# Blind current window of a snapback board suppressor

A snapback suppressor at a connector carries no current until its voltage reaches a trigger value. Up to that point the whole stress current flows through the series resistor into the chip. The six problems below find the width of this blind window, the series resistance that keeps the chip safe inside it, and the stress current that the chip survives after the suppressor has taken over.

## Circuit and conventions

All voltages are measured against ground, and all stress currents are positive when they flow into the board.

- **Source.** It forces a current $I$ into the connector node, whose voltage is $V$. The current rises continuously from zero to a peak $I_p$; the problems follow this rise.
- **Suppressor.** It connects the node to ground. It is off, with zero current, until $V$ reaches the trigger voltage $V_{t1}$. It then switches at once to the line $V = V_h + R_d I_d$, where $I_d$ is its current and $V_h < V_{t1}$, and it stays on for the rest of the rise.
- **Series resistor.** $R_s$ connects the node to the chip pin.
- **Chip.** The clamp inside the chip carries no current while the pin voltage is below $V_c$. Above this value the pin voltage is $V_c + R_c I_c$, where $I_c$ is the current into the chip.
- **Damage.** The chip is damaged as soon as $I_c$ reaches $I_f$.

The circuit has no inductance, no capacitance and no further current path. The resistances are positive, and $V_{t1} > V_c$.

*Safe handover* means that the suppressor switches on while $I_c$ is still below $I_f$.

Problems 1 to 5 use a practice pin, a model input with round parameters. Problem 6 treats a low-voltage sensor input.

## Problem 1: The voltage that the suppressor sees

The practice pin has a series resistor of 4 Ω. Its clamp has the assumed values $V_c$ = 6 V and $R_c$ = 2 Ω. The suppressor is off.

Find the node voltage as a function of the stress current. Evaluate the node voltage and the pin voltage at 2 A.

### Solution

With the suppressor off, the path through the chip is the sole path to ground. Kirchhoff's current law at the node therefore gives

$$I_c = I .$$

For $I > 0$ the clamp conducts, so the pin voltage is

$$V_{\text{pin}} = V_c + R_c I .$$

The series resistor adds the drop $R_s I$ between pin and node:

$$V = V_c + (R_s + R_c)\, I .$$

At 2 A the pin voltage is 10 V and the node voltage is 18 V.

The suppressor responds to $V$, while the chip clamp holds down $V_{\text{pin}}$. The difference between the two is $R_s I$. A larger series resistor thus brings the node to a given voltage at a smaller current.

## Problem 2: The blind current

The suppressor of the practice pin has an assumed trigger voltage $V_{t1}$ = 24 V.

Up to which stress current does it stay off? How does the trigger voltage divide between clamp and series resistor at that moment? What would the limit be if the series resistor were replaced by a short?

### Solution

The node voltage found in Problem 1 grows strictly with $I$, because $R_s + R_c > 0$. It therefore reaches $V_{t1}$ at one current $I_b$, which satisfies

$$V_c + (R_s + R_c)\, I_b = V_{t1} .$$

Solving for the current gives the **blind current**

$$I_b = \frac{V_{t1} - V_c}{R_s + R_c} .$$

For $0 < I < I_b$ the node lies below $V_{t1}$, the suppressor is off, and all of $I$ enters the chip. This interval is the blind current window.

For the practice pin $I_b$ = 3 A. At this current the pin stands at 12 V, and the series resistor takes the remaining 12 V.

With a short in place of the resistor, $R_s = 0$ and the blind current becomes $(V_{t1}-V_c)/R_c$ = 9 A. The series resistor narrows the window because it enters the denominator.

## Problem 3: The condition for safe handover

The chip of the practice pin has an assumed damage current $I_f$ = 2 A.

Derive the series resistance needed for safe handover. Decide what happens at the present 4 Ω for each range of peak current, and then test a resistor of 12 Ω.

### Solution

Just before the suppressor switches on, the chip carries $I_b$. During the rise up to that moment its current was smaller. Safe handover is therefore equivalent to

$$I_b < I_f .$$

Insert the blind current and multiply by the positive quantity $R_s + R_c$:

$$V_{t1} - V_c < I_f\,(R_s + R_c) .$$

Division by $I_f > 0$ and subtraction of $R_c$ give

$$R_s > \frac{V_{t1} - V_c}{I_f} - R_c .$$

The inequality is strict: at equality the chip current reaches $I_f$ at the very moment of triggering.

The same condition can be read as a comparison of two voltages. Define the node voltage at which the chip would be damaged,

$$V_F = V_c + (R_s + R_c)\, I_f .$$

Safe handover then means $V_F > V_{t1}$.

For the practice pin the bound is 7 Ω. The present resistor of 4 Ω lies below it, and three ranges of peak current follow:

| Peak current | Suppressor | Chip |
|---|---|---|
| $I_p < I_f$ | stays off | survives |
| $I_f \le I_p < I_b$ | stays off | is damaged |
| $I_p \ge I_b$ | switches on | is damaged before the switching |

The last row follows from the continuous rise: on its way to $I_b$ the current has already passed $I_f$. In this design the suppressor does not raise the peak current that the chip survives.

With 12 Ω the blind current falls to 1.29 A, which is below $I_f$. The damage voltage $V_F$ is 34 V, which is above $V_{t1}$. Both forms of the condition confirm a safe handover.

The series resistance $R_s$ is varied in the plot of the blind current $I_b$, while the practice pin keeps $V_{t1}$ = 24 V, $V_c$ = 6 V and $R_c$ = 2 Ω. The curve falls as $R_s$ grows and meets the damage current $I_f$ = 2 A at 7 Ω. To the left of this crossing the chip is damaged before the suppressor can switch on; to the right the handover is safe.

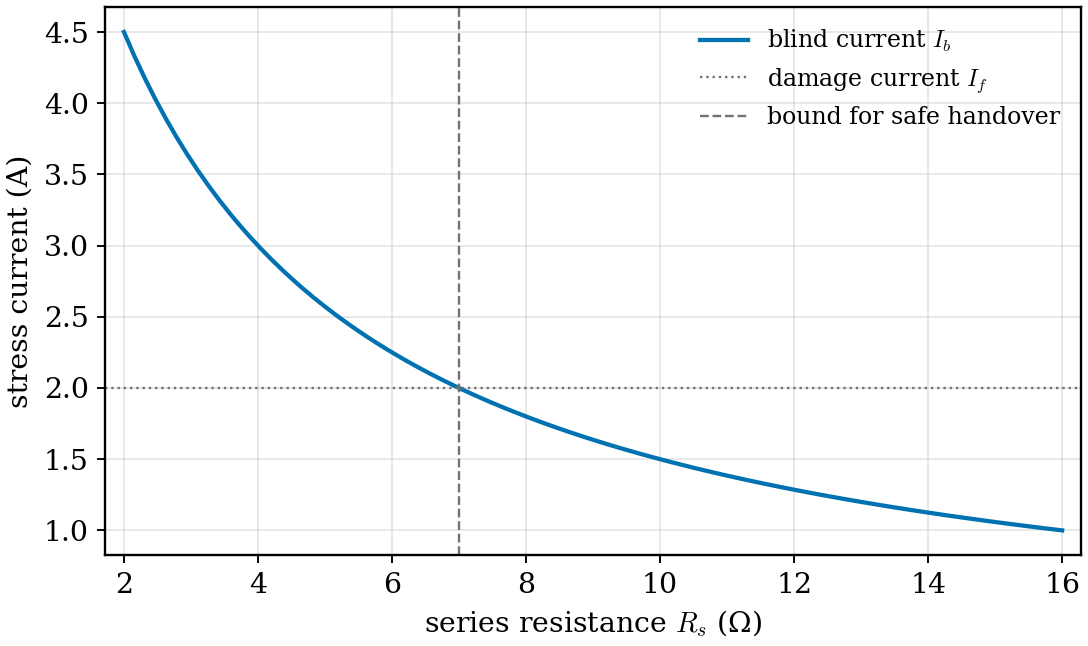

## Problem 4: The chip current after snapback

Keep the resistor of 12 Ω. The suppressor's on-state has the assumed values $V_h$ = 8 V and $R_d$ = 1 Ω.

Find the chip current after the suppressor has switched on. By how much does it drop at the handover? At which peak current does it reach $I_f$ again?

### Solution

Suppose first that both branches conduct. They share the node voltage and divide the stress current:

$$I = I_c + I_d, \qquad V_c + (R_s + R_c) I_c = V_h + R_d I_d .$$

Substitute $I_d = I - I_c$ in the second equation and collect the terms in $I_c$:

$$I_c = \frac{V_h - V_c + R_d I}{R_s + R_c + R_d} .$$

If the numerator is negative, the suppressor alone holds the node at $V_h + R_d I < V_c$. The chip clamp is then off and $I_c = 0$.

**Drop at the handover.** The source still forces $I_b$ at the moment of switching. When both branches conduct afterwards, the current lost by the chip equals the current gained by the suppressor:

$$I_b - I_c = \frac{(R_s + R_c) I_b - V_h + V_c}{R_s + R_c + R_d} = \frac{V_{t1} - V_h}{R_s + R_c + R_d} .$$

The second step uses $(R_s+R_c) I_b = V_{t1} - V_c$. The drop is positive because $V_h < V_{t1}$.

For the practice pin the chip current falls from 1.29 A to 0.219 A, and the suppressor takes 1.07 A.

**Second limit.** After the handover $I_c$ does not decrease as $I$ grows, and on the conducting branch it rises with slope $R_d/(R_s+R_c+R_d)$. It reaches $I_f$ when the node reaches $V_F$. The suppressor then carries $(V_F - V_h)/R_d$, so the total current is

$$I_{\max} = I_f + \frac{V_F - V_h}{R_d} .$$

For the practice pin $I_{\max}$ = 28 A.

A safe handover has $V_F > V_{t1} > V_h$, which makes the second term positive. Hence $I_{\max} > I_f > I_b$. The chip survives every rise whose peak stays below $I_{\max}$: before the handover its current is at most $I_b$, and after it the current stays below $I_f$.

## Problem 5: Tolerances

The parameters now vary independently within intervals. For the practice pin the assumed limits are:

| Quantity | Unfavourable limit |
|---|---|
| Trigger voltage, maximum | 26 V |
| Clamp voltage, minimum | 5.5 V |
| Clamp resistance, minimum | 1.5 Ω |
| Damage current, minimum | 1.6 A |
| Tolerance $\delta$ of the series resistor | ±5 % |

Which nominal resistance guarantees safe handover? Does 12 Ω suffice?

### Solution

Write the condition of Problem 3 as a positive margin:

$$M = V_c + (R_s + R_c)\, I_f - V_{t1} > 0 .$$

Its partial derivatives are

$$\frac{\partial M}{\partial V_c} = 1, \quad \frac{\partial M}{\partial R_s} = \frac{\partial M}{\partial R_c} = I_f, \quad \frac{\partial M}{\partial I_f} = R_s + R_c, \quad \frac{\partial M}{\partial V_{t1}} = -1 .$$

The margin rises with the first four quantities and falls with the trigger voltage. Its smallest value therefore lies at the corner where $V_c$, $R_s$, $R_c$ and $I_f$ are at their minima and $V_{t1}$ is at its maximum.

The smallest series resistance is $(1-\delta) R_{\text{nom}}$. Requiring $M > 0$ at the corner gives

$$R_{\text{nom}} > \frac{1}{1-\delta}\left(\frac{V_{t1}^{\max} - V_c^{\min}}{I_f^{\min}} - R_c^{\min}\right).$$

The bound is 11.9 Ω, compared with 7 Ω for the nominal parameters. The resistor of 12 Ω passes.

The second limit $I_{\max}$ has a corner too. It rises with $V_c$, $R_s$, $R_c$ and $I_f$, and falls with $V_h$. For $V_F > V_h$ it also falls with $R_d$. Its guaranteed value follows from the minima of the first four and the maxima of the last two.

## Problem 6: Low-voltage sensor input with a series resistor of 10 Ω

A sensor input has a series resistor of 10 Ω between the connector and the chip. The chip and the first candidate suppressor, A, have these assumed nominal parameters:

| Quantity | Value |
|---|---|
| Trigger voltage $V_{t1}$ of suppressor A | 18 V |
| Clamp voltage $V_c$ | 3 V |
| Clamp resistance $R_c$ | 1 Ω |
| Damage current $I_f$ | 1.2 A |

1. Does suppressor A give a safe handover?
2. Which change of resistor, or which change of trigger voltage, would mend the nominal design?
3. Suppressor B has assumed maxima of 13 V for $V_{t1}$, 5 V for $V_h$ and 0.5 Ω for $R_d$; its $V_{t1}$ exceeds both $V_h$ and $V_c$ in every specimen. The assumed minima of the chip are $V_c$ = 2.8 V, $R_c$ = 0.8 Ω and $I_f$ = 1.1 A. The resistor has the tolerance of Problem 5. Is the input protected up to a specified peak current of 15 A?

### Solution

**Part 1.** The blind current is

$$I_b = \frac{V_{t1} - V_c}{R_s + R_c},$$

which gives 1.36 A. This exceeds the damage current of 1.2 A, so the handover is unsafe. A pulse with a peak between these two currents damages the chip while suppressor A stays off. A pulse with a higher peak damages the chip before suppressor A switches on.

**Part 2.** With suppressor A in place, the condition

$$R_s > \frac{V_{t1} - V_c}{I_f} - R_c$$

demands more than 11.5 Ω. If the resistor is to stay at 10 Ω, the trigger voltage must instead lie below

$$V_F = V_c + (R_s + R_c)\, I_f ,$$

which is 16.2 V for the nominal chip.

**Part 3.** By Problem 5 the corner uses the smallest series resistance, 9.50 Ω, together with the chip minima and the suppressor maxima.

- *Handover.* The largest trigger voltage that this corner permits is 14.1 V. Suppressor B triggers at 13 V or less and passes. Its largest blind current is 0.990 A, below the smallest damage current of 1.1 A.
- *After snapback.* The guaranteed second limit is
$$I_{\max} = I_f + \frac{V_F - V_h}{R_d},$$
which gives 19.4 A. The specified peak of 15 A lies below it. At that peak the chip carries 0.898 A at this corner.

Both conditions hold, so in this model the input with its series resistor of 10 Ω is protected by suppressor B throughout the stated tolerances and up to the specified peak current. The lower trigger voltage closes the gap that suppressor A left: the suppressor now takes over before the chip reaches its damage current.